\section*{Remote-impurity mobility of a modulation-doped channel}

\textbf{Problem.} Electrons of sheet density $n$ occupy the plane $z=0$. Charges $+e$ of sheet density $n_i$ lie at random in the plane $z=d$. Derive the low-temperature mobility for $k_Fd\gg1$ and $q_{TF}d\gg1$, state how it scales with $n$ and $d$, and evaluate it for a model of a Si/SiGe well with a 20 nm spacer.

\subsection*{Premises and conventions}

SI units are used, with $e>0$ and electron charge $-e$. The premises are:
\begin{enumerate}
\item The electron sheet has zero thickness, and the surroundings have one permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
\item The band is parabolic and isotropic, $E_k=\hbar^2k^2/2m$, with degeneracy $g=g_sg_v$ from spin and valleys. Scattering conserves the spin and valley indices.
\item The temperature is zero, so states are filled up to $k_F$.
\item The impurity positions are uncorrelated. Scattering is elastic and is treated in the Born approximation; transport follows the linearised Boltzmann equation.
\item The electrons screen in linear response to the self-consistent electrostatic potential (random-phase approximation).
\end{enumerate}
Counting the filled states gives
\begin{equation}
n=g\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{g k_F^2}{4\pi},\qquad k_F=\sqrt{\frac{4\pi n}{g}} .
\label{kf}
\end{equation}

\subsection*{Step 1: potential of one remote charge}

For an in-plane wave vector $\mathbf q$ of magnitude $q$, Poisson's equation for a charge $+e$ at height $d$ reads
\begin{equation}
\left(q^2-\frac{d^2}{dz^2}\right)\phi(q,z)=\frac{e}{\varepsilon}\,\delta(z-d).
\end{equation}
The solution that decays on both sides and whose slope jumps by $-e/\varepsilon$ at $z=d$ is $\phi=(e/2\varepsilon q)\,e^{-q|z-d|}$. An electron at $z=0$ therefore has the unscreened potential energy
\begin{equation}
U_{\rm ext}(q)=-\frac{e^2}{2\varepsilon q}\,e^{-qd}.
\label{bare}
\end{equation}

\subsection*{Step 2: static response of the electrons}

A potential energy $U(q)$ induces the density $\delta n(q)=-\Pi(q)U(q)$, with
\begin{equation}
\Pi(q)=g\int\!\frac{d^2k}{(2\pi)^2}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{E_{\mathbf k+\mathbf q}-E_{\mathbf k}}
=2g\,\mathcal P\!\!\int_{k<k_F}\!\frac{d^2k}{(2\pi)^2}\,\frac{2m/\hbar^2}{q^2+2kq\cos\theta}.
\end{equation}
Here $\mathcal P$ denotes the principal value. The second form follows from the substitution $\mathbf k\to-\mathbf k-\mathbf q$ in the term with $f_{\mathbf k+\mathbf q}$, which makes it equal to the first term.

The angular integral has two cases. For $2k<q$ the standard integral of $1/(A+B\cos\theta)$ gives
\begin{equation}
\int_0^{2\pi}\frac{d\theta}{q^2+2kq\cos\theta}=\frac{2\pi}{q\sqrt{q^2-4k^2}} .
\end{equation}
For $2k>q$ put $t=\tan(\theta/2)$. The integrand becomes $2/(p-rt^2)$ with $p=2kq+q^2>0$ and $r=2kq-q^2>0$. Its antiderivative is
\begin{equation}
\frac{1}{\sqrt{pr}}\ln\left|\frac{\sqrt p+\sqrt r\,t}{\sqrt p-\sqrt r\,t}\right| ,
\end{equation}
which tends to zero at both $t\to\infty$ and $t\to-\infty$. The principal value is therefore zero.

Elastic scattering on the Fermi circle has $q\le2k_F$. The radial integral then ends at $k=q/2\le k_F$:
\begin{equation}
\Pi=\frac{2gm}{\pi\hbar^2}\int_0^{q/2}\frac{k\,dk}{q\sqrt{q^2-4k^2}}
=\frac{2gm}{\pi\hbar^2}\cdot\frac14=\frac{gm}{2\pi\hbar^2}.
\label{pi}
\end{equation}
Thus $\Pi$ equals the density of states per area and does not depend on $q$ in the range needed.

\subsection*{Step 3: screened potential}

The induced electron density adds the potential energy $e^2\delta n/(2\varepsilon q)$. Self-consistency requires
\begin{equation}
U=U_{\rm ext}-\frac{e^2\Pi}{2\varepsilon q}\,U .
\end{equation}
With the definition
\begin{equation}
q_{TF}=\frac{e^2\Pi}{2\varepsilon}=\frac{gme^2}{4\pi\varepsilon\hbar^2}
\label{qtf}
\end{equation}
this gives
\begin{equation}
U(q)=-\frac{e^2e^{-qd}}{2\varepsilon(q+q_{TF})}
=-\frac{2\pi\hbar^2}{gm}\,\frac{e^{-qd}}{1+q/q_{TF}} .
\label{screened}
\end{equation}
The last form uses $e^2/(2\varepsilon q_{TF})=1/\Pi$.

\subsection*{Step 4: transport rate}

In an area $A$ with $N_i=n_iA$ impurities at positions $\mathbf R_j$, the matrix element is $A^{-1}U(q)\sum_j e^{-i\mathbf q\cdot\mathbf R_j}$. For uncorrelated positions and $\mathbf q\ne0$, the cross terms in its squared magnitude average to zero, leaving $N_i|U|^2/A^2$. Fermi's golden rule gives
\begin{equation}
W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{n_i}{A}\,|U(q)|^2\,\delta(E_{k'}-E_k).
\end{equation}

In an electric field $\boldsymbol{\mathcal E}$ the stationary linearised Boltzmann equation is
\begin{equation}
-e\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\frac{\partial f_0}{\partial E}
=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\left(\delta f_{\mathbf k'}-\delta f_{\mathbf k}\right).
\end{equation}
Insert $\delta f=e\tau\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\partial f_0/\partial E$. Since $W$ depends on the magnitude of the scattering angle $\theta$, the components of $\mathbf v'$ perpendicular to $\mathbf v$ cancel, and
\begin{equation}
\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(\mathbf v'-\mathbf v)
=-\mathbf v\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(1-\cos\theta).
\end{equation}
The equation is satisfied if $1/\tau$ is the sum on the right. The energy delta function turns this sum into an angular integral:
\begin{equation}
\frac1\tau=\frac{n_im}{2\pi\hbar^3}\int_0^{2\pi}|U(q)|^2(1-\cos\theta)\,d\theta,
\qquad q=2k_F\sin\frac\theta2 .
\label{rate}
\end{equation}

The particle current along the field follows from $\delta f$. With $\partial f_0/\partial E=-\delta(E-E_F)$, the angular average $v_F^2/2$, and $n=\Pi E_F$,
\begin{equation}
n\langle\mathbf v\rangle=-e\tau\,\Pi\,\frac{v_F^2}{2}\,\boldsymbol{\mathcal E}
=-\frac{ne\tau}{m}\,\boldsymbol{\mathcal E},
\qquad \mu=\frac{e\tau}{m}.
\label{mudef}
\end{equation}

\subsection*{Step 5: reduction to one dimensionless integral}

Let $a=k_Fd$, $b=q_{TF}d$ and $\varphi=\theta/2$. Then $1-\cos\theta=2\sin^2\varphi$, $d\theta=2\,d\varphi$ and $qd=2a\sin\varphi$. The integrand is symmetric about $\varphi=\pi/2$, so
\begin{equation}
\int_0^{2\pi}\frac{(1-\cos\theta)\,e^{-2qd}}{(1+q/q_{TF})^2}\,d\theta=\frac{F(a,b)}{4a^3},
\end{equation}
where
\begin{equation}
F(a,b)=32a^3\int_0^{\pi/2}\frac{\sin^2\varphi\;e^{-4a\sin\varphi}}{\left(1+2a\sin\varphi/b\right)^2}\,d\varphi .
\label{F}
\end{equation}
Equations \eqref{screened} and \eqref{rate} now give
\begin{equation}
\frac1\tau=\frac{n_im}{2\pi\hbar^3}\left(\frac{2\pi\hbar^2}{gm}\right)^2\frac{F}{4a^3}
=\frac{\pi\hbar n_i}{2g^2m\,(k_Fd)^3}\,F(a,b),
\end{equation}
and, with \eqref{mudef},
\begin{equation}
\mu=\frac{2g^2e\,(k_Fd)^3}{\pi\hbar n_i}\,\frac1{F(a,b)} .
\label{full}
\end{equation}

\subsection*{Step 6: the limit of a distant layer}

Substitute $y=2a\varphi$ in \eqref{F}:
\begin{equation}
F=16a^2\int_0^{\pi a}\frac{\sin^2(y/2a)\;e^{-4a\sin(y/2a)}}{\left[1+(2a/b)\sin(y/2a)\right]^2}\,dy .
\end{equation}
At fixed $y$, the integrand including its prefactor tends to $4y^2e^{-2y}$ as $a\to\infty$ and $b\to\infty$. On the integration range $2\varphi/\pi\le\sin\varphi\le\varphi$, so the integrand is bounded by the integrable function $4y^2e^{-4y/\pi}$. Dominated convergence permits the limit under the integral:
\begin{equation}
F\to4\int_0^\infty y^2e^{-2y}\,dy=4\cdot\frac{2!}{2^3}=1 .
\end{equation}
Hence, for $k_Fd\gg1$ and $q_{TF}d\gg1$,
\begin{equation}
\boxed{\;\mu=\frac{2g^2e\,(k_Fd)^3}{\pi\hbar n_i}\;}
\label{result}
\end{equation}
The mass and the permittivity have cancelled. Inserting \eqref{kf} gives
\begin{equation}
\mu=\frac{16\sqrt{\pi g}\;e\,n^{3/2}d^3}{\hbar n_i}.
\label{scaling}
\end{equation}
At fixed $n_i$ and $g$ the mobility therefore scales as $n^{3/2}d^3$. If the impurity density is varied together with the electron density so that $n_i=n$, the scaling becomes $n^{1/2}d^3$.

\subsection*{Step 7: numerical illustration}

The Si/SiGe well is modelled by an electron sheet at the edge of the spacer, with the donor charges in a plane at its other edge, so $d=20$ nm. The given densities are $n=$ 5 × 10¹¹ cm$^{-2}$ and $n_i=$ 5 × 10¹¹ cm$^{-2}$. The spin degeneracy is $g_s=2$; the valley degeneracy $g_v=2$ and the mass $m=0.2\,m_e$, with $m_e$ the free-electron mass, are assumed. The model takes $\varepsilon_r=11.7$, the compiled value for bulk Si at 300 K (Ioffe Institute), for the whole structure at low temperature.

With $g=4$, equations \eqref{kf} and \eqref{qtf} give
\begin{itemize}
\item $k_F=$ 0.125 nm$^{-1}$ and $k_Fd=$ 2.51;
\item $q_{TF}=$ 1.29 nm$^{-1}$ and $q_{TF}d=$ 25.8.
\end{itemize}
The limiting formula \eqref{result} yields
\[
\mu=\text{48.7}\ \mathrm{m^2\,V^{-1}\,s^{-1}} .
\]

Both parameters are finite, so the correction $F$ follows from \eqref{F}. Finite $k_Fd$ with $q_{TF}d\to\infty$ gives $F=$ 1.08, which lowers the mobility. Finite $q_{TF}d$ with $k_Fd\to\infty$ gives
\begin{equation}
F=4\int_0^\infty\frac{y^2e^{-2y}}{(1+y/b)^2}\,dy=\text{0.896},
\end{equation}
which raises it. The two effects oppose each other. Together they give $F=$ 0.963, and \eqref{full} yields
\[
\mu=\text{50.6}\ \mathrm{m^2\,V^{-1}\,s^{-1}},
\qquad
\tau=\frac{m\mu}{e}=\text{57.6}\ \mathrm{ps}.
\]
These are the values for the model with remote charges as its sole source of scattering.

The two separate corrections lie on opposite sides of the limit $F=1$, and the full $F$ runs between them; all three are plotted against the spacer thickness $d$ at fixed $n=n_i=$ 5 × 10¹¹ cm$^{-2}$, with the other parameters of the model unchanged. As $d$ grows, the effect of finite $k_Fd$ fades first, so the full curve approaches the one for finite $q_{TF}d$ alone while both are still below the limit.

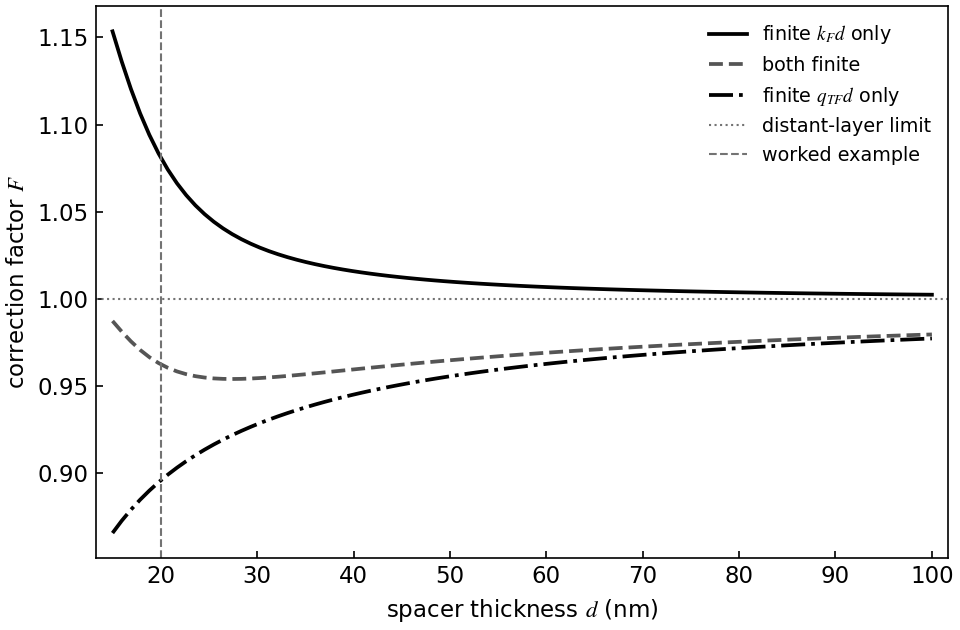

